Dear colleague,

Here is a worked problem on how adsorbed hydrogen limits the early nitridation of silicon in ammonia.

\textbf{Problem.} A model silicon surface, bare at $t=0$, is exposed to NH$_3$ ($p=100$~Pa, molecular mass $m=17$~amu). Gas and surface are at $T=1000$~K. I assume a site density $n=7 \times 10^{14}\,\mathrm{cm^{-2}}$, a sticking probability $S_0=0.5$, a desorption prefactor $\nu=1 \times 10^{15}\,\mathrm{s^{-1}}$ and a desorption barrier $E_d=2.5$~eV, all independent of temperature. The results therefore belong to this model. With $\theta$ the fraction of sites that carry an H atom, the premises are these:
\begin{enumerate}
\item The gas is ideal and Maxwellian, and desorbed H$_2$ does not return.
\item An incident molecule reacts with probability $S_0$ if it finds two free sites. Sites are occupied independently, so it finds them with probability $(1-\theta)^2$.
\item The fragments break up instantly: N moves below the surface, and the three H atoms spread over three sites.
\item Hydrogen leaves as H$_2$ at first order, lowering $\theta$ at the rate $k_d\theta$, with $k_d=\nu\exp(-E_d/k_BT)$. Thus $k_dn\theta$ counts H atoms, and the H$_2$ flux is half of it.
\item The buried nitrogen, $\Gamma$ atoms per unit area, leaves $n$, $S_0$ and $k_d$ unchanged up to one monolayer, defined as $\Gamma=n$. This is the early stage treated here.
\end{enumerate}
Find (a) the steady hydrogen coverage and nitrogen uptake rate, (b) the response of that rate to pressure and temperature, and (c) the relaxation time of the coverage and the time needed to bury one monolayer.

\textbf{Solution.} (a) The incident flux is the gas density times the normal velocity, integrated over the molecules that approach the surface:
\begin{equation}
F=\frac{p}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv^2/2k_BT}\,dv=\frac{p}{\sqrt{2\pi mk_BT}} .
\end{equation}
Each reacting molecule delivers one N and three H atoms, so
\begin{equation}\label{eq:balance}
\frac{d\Gamma}{dt}=S_0F(1-\theta)^2,\qquad
n\frac{d\theta}{dt}=3S_0F(1-\theta)^2-k_dn\theta .
\end{equation}
The steady coverage $\theta_s$ then obeys
\begin{equation}\label{eq:steady}
(1-\theta_s)^2=a\,\theta_s,\qquad a=\frac{k_dn}{3S_0F}.
\end{equation}
This quadratic, $\theta_s^2-(2+a)\theta_s+1=0$, has two positive roots whose product is 1. A coverage cannot exceed 1, so we take the smaller root. Inserted in \eqref{eq:balance}, it gives the steady uptake rate $J=d\Gamma/dt$:
\begin{equation}\label{eq:result}
\theta_s=1+\frac a2-\sqrt{a+\frac{a^2}{4}},\qquad J=\frac{k_dn\,\theta_s}{3}.
\end{equation}

With $m=2.82 \times 10^{-26}$~kg and $k_BT=1.38 \times 10^{-20}$~J, or $0.0862$~eV, the flux is $F=2.02 \times 10^{20}\,\mathrm{cm^{-2}\,s^{-1}}$. Since $E_d/k_BT=29.01$, the rate constant is $k_d=252\,\mathrm{s^{-1}}$, and
\begin{equation}
a=\frac{(252\,\mathrm{s^{-1}})(7 \times 10^{14}\,\mathrm{cm^{-2}})}{3\,(0.5)(2.02 \times 10^{20}\,\mathrm{cm^{-2}\,s^{-1}})}=5.81 \times 10^{-4} .
\end{equation}
Equation \eqref{eq:result} yields $\theta_s=0.9762$ and
\begin{equation}
J=\tfrac13(252\,\mathrm{s^{-1}})(7 \times 10^{14}\,\mathrm{cm^{-2}})(0.9762)=5.73 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}},
\end{equation}
or $81.8$ monolayers per second. Hydrogen leaves $2.38$\,\% of the sites free, which lowers the reaction probability per collision from $S_0$ to $J/F=2.83 \times 10^{-4}$.

(b) Logarithmic differentiation of \eqref{eq:steady} gives
\begin{equation}
d\ln\theta_s=-s\,d\ln a,\qquad s=\frac{1-\theta_s}{1+\theta_s}=0.0120 .
\end{equation}
Because $J\propto k_d\theta_s$ and $a\propto k_d/F$,
\begin{equation}
d\ln J=(1-s)\,d\ln k_d+s\,d\ln F .
\end{equation}
At fixed temperature $F\propto p$, so $s$ is the reaction order in ammonia. If you double the pressure, \eqref{eq:result} gives you $0.71$\,\% more uptake. Since $\theta_s<1$, no pressure lifts $J$ above the desorption limit $k_dn/3=5.87 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}}$. At fixed pressure $F\propto T^{-1/2}$, so the apparent activation energy is
\begin{equation}
E_{\mathrm{app}}=k_BT^2\frac{d\ln J}{dT}=(1-s)E_d-\frac{s}{2}k_BT=2.47\,\mathrm{eV}.
\end{equation}
Your Arrhenius plot of the nitrogen uptake would thus return a value $1.2$\,\% below the hydrogen desorption barrier.

The steady uptake rate $J$ is plotted against pressure at $T=1000$~K, together with the smaller of its two limits, the bare-surface rate $S_0F$ and the desorption limit $k_dn/3$. The limits meet where $a=1$, at $p=0.058$~Pa: well below this pressure $J$ is proportional to $p$, and well above it hydrogen blocks most sites and $J$ levels off. At $p=100$~Pa you are far out on the plateau, which is why more ammonia gains you so little.

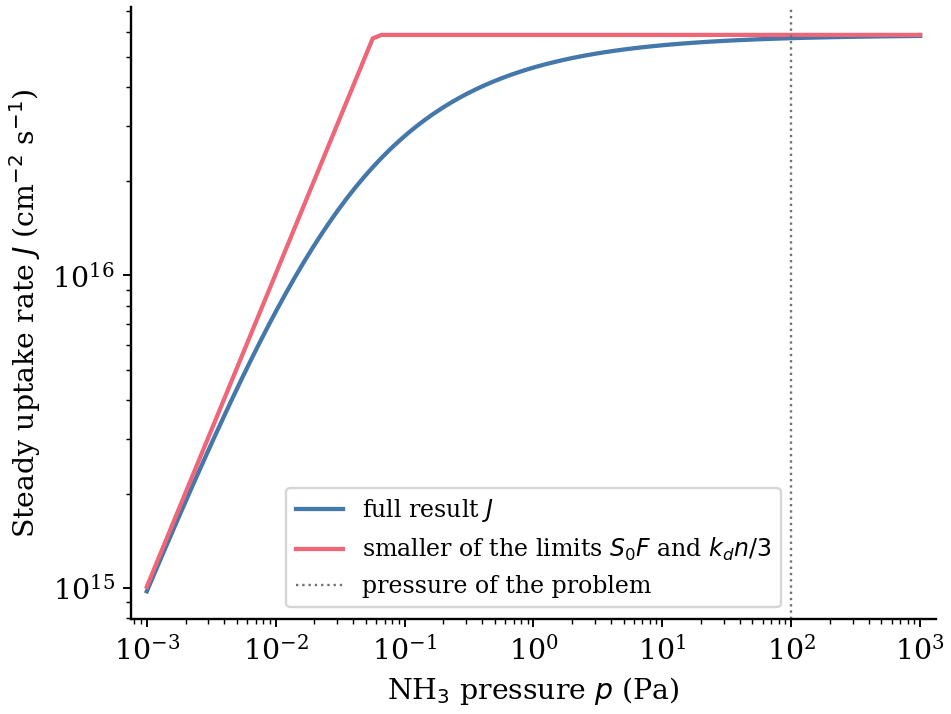

(c) In terms of the two roots, the hydrogen balance reads $d\theta/dt=(k_d/a)(\theta-\theta_s)(\theta-1/\theta_s)$. Separating variables with $\theta(0)=0$, I find
\begin{equation}
\theta(t)=\theta_s\frac{1-e^{-t/\tau}}{1-\theta_s^2e^{-t/\tau}},\qquad
\tau=\frac{a\,\theta_s}{k_d(1-\theta_s^2)}=\frac{s}{k_d}=0.0479\,\mathrm{ms}.
\end{equation}
Eliminating the adsorption term between the two equations \eqref{eq:balance} and integrating from $\Gamma(0)=0$ gives
\begin{equation}
\Gamma(t)=\frac n3\left[\theta(t)+k_d\int_0^t\theta\,dt'\right].
\end{equation}
The substitution $y=e^{-t/\tau}$ shows that
\begin{equation}
\int_0^\infty(\theta_s-\theta)\,dt=\tau\theta_s(1-\theta_s^2)\int_0^1\frac{dy}{1-\theta_s^2y}=-\frac{a}{k_d}\ln(1-\theta_s^2).
\end{equation}
For $t\gg\tau$ the nitrogen content therefore follows a straight line:
\begin{equation}
\Gamma=\Gamma_0+Jt,\qquad
\Gamma_0=\frac n3\left[\theta_s+a\ln(1-\theta_s^2)\right]=2.27 \times 10^{14}\,\mathrm{cm^{-2}} .
\end{equation}
The intercept, $0.325$ monolayer, is the extra nitrogen that enters while the surface fills with hydrogen. One monolayer is complete at
\begin{equation}
t_1=\frac{n-\Gamma_0}{J}=\frac{4.73 \times 10^{14}\,\mathrm{cm^{-2}}}{5.73 \times 10^{16}\,\mathrm{cm^{-2}\,s^{-1}}}=8.25\,\mathrm{ms}.
\end{equation}
This is $172$ relaxation times, so the condition $t\gg\tau$ is met. On this model surface you would see about a third of the first monolayer enter in an initial burst, and the rest at the hydrogen-blocked rate \eqref{eq:result}.

Best regards